# Two routes to a band offset

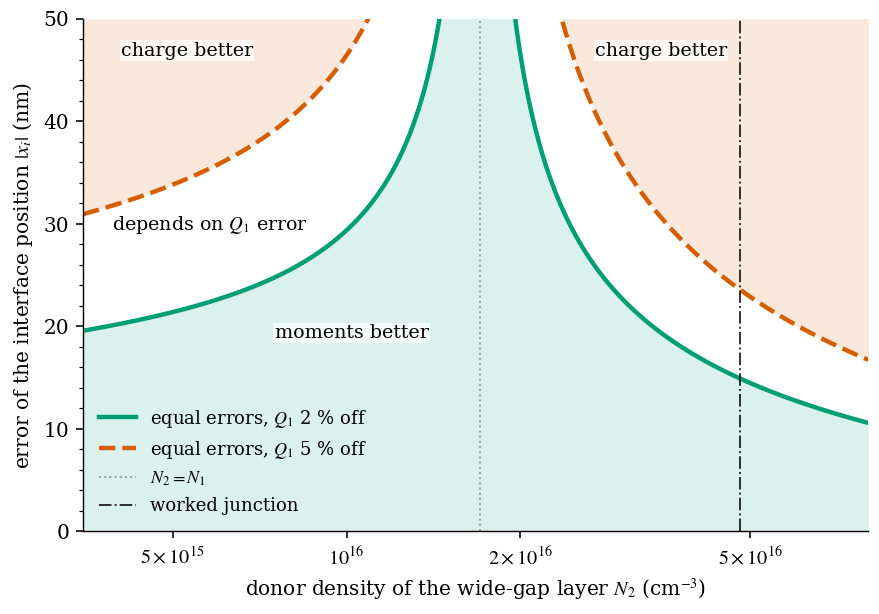

The conduction-band offset of a semiconductor heterojunction can be obtained in two ways.

- **Moments:** in a measured electron profile, weight the difference between donor and electron density by its distance from the interface, and integrate. This requires the interface position.
- **Charge:** take $Q_1$, the extra electrons per area accumulated in the narrow-gap layer, from a separate measurement that does not rely on the interface position. Then calculate the band bending on both sides. This requires an accurate $Q_1$.

The map compares the offset errors of the two routes in a model with typical III–V values, Boltzmann statistics and no fixed interface charge. $N_1$ and $N_2$ are the donor densities of the narrow-gap and wide-gap layers. On each curve the two routes are equally wrong.

**Question.** In the worked junction, the interface position is wrong by 30 nm. Roughly how large must the error of $Q_1$ be before moments become the better route?

A. 4 %  
B. 5 %  
C. 8 %  
D. No such error exists; charge always wins at 30 nm

**Answer: C.**

Follow the dash-dotted line up to the solid curve, where a 2 % error of $Q_1$ balances the position error. The 30 nm in question is about twice that height. A misplaced interface at $x_i$ shifts the offset obtained from moments by an amount proportional to

$$|N_2-N_1|\,x_i^2,$$

while the charge route's error grows in proportion to a small error of $Q_1$. Doubling the position error therefore quadruples the $Q_1$ error that balances it: $4\times 2\,\% = 8\,\%$.

The dashed curve provides a check. Going from 2 % to 5 % should raise the border by $\sqrt{2.5}\approx1.6$, which is the ratio of the two heights on the dash-dotted line.

**Why the others fail**

- **A** doubles the $Q_1$ error along with the position error. That would hold if both routes responded linearly, but the moments route responds quadratically.
- **B** takes the dashed curve as the answer. At 30 nm the worked junction lies above that curve, in the orange region, so charge is still better when $Q_1$ is 5 % off.
- **D** treats the orange region as fixed. Its lower edge belongs to a 5 % error; a less accurate $Q_1$ lifts the edge until it passes 30 nm.

The choice also depends on the doping. Keep the position error at 30 nm and move left from the worked junction to the dotted line: you end in the green region, where moments win even against a $Q_1$ only 2 % off. There the donor densities match, so the factor $|N_2-N_1|$ vanishes and misplacing the interface costs the moments route nothing. In the worked junction, with its unequal doping, a $Q_1$ known to 2 % makes charge better only once the position error exceeds about 15 nm; below that, moments win.

The calculation behind this took 0.13 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
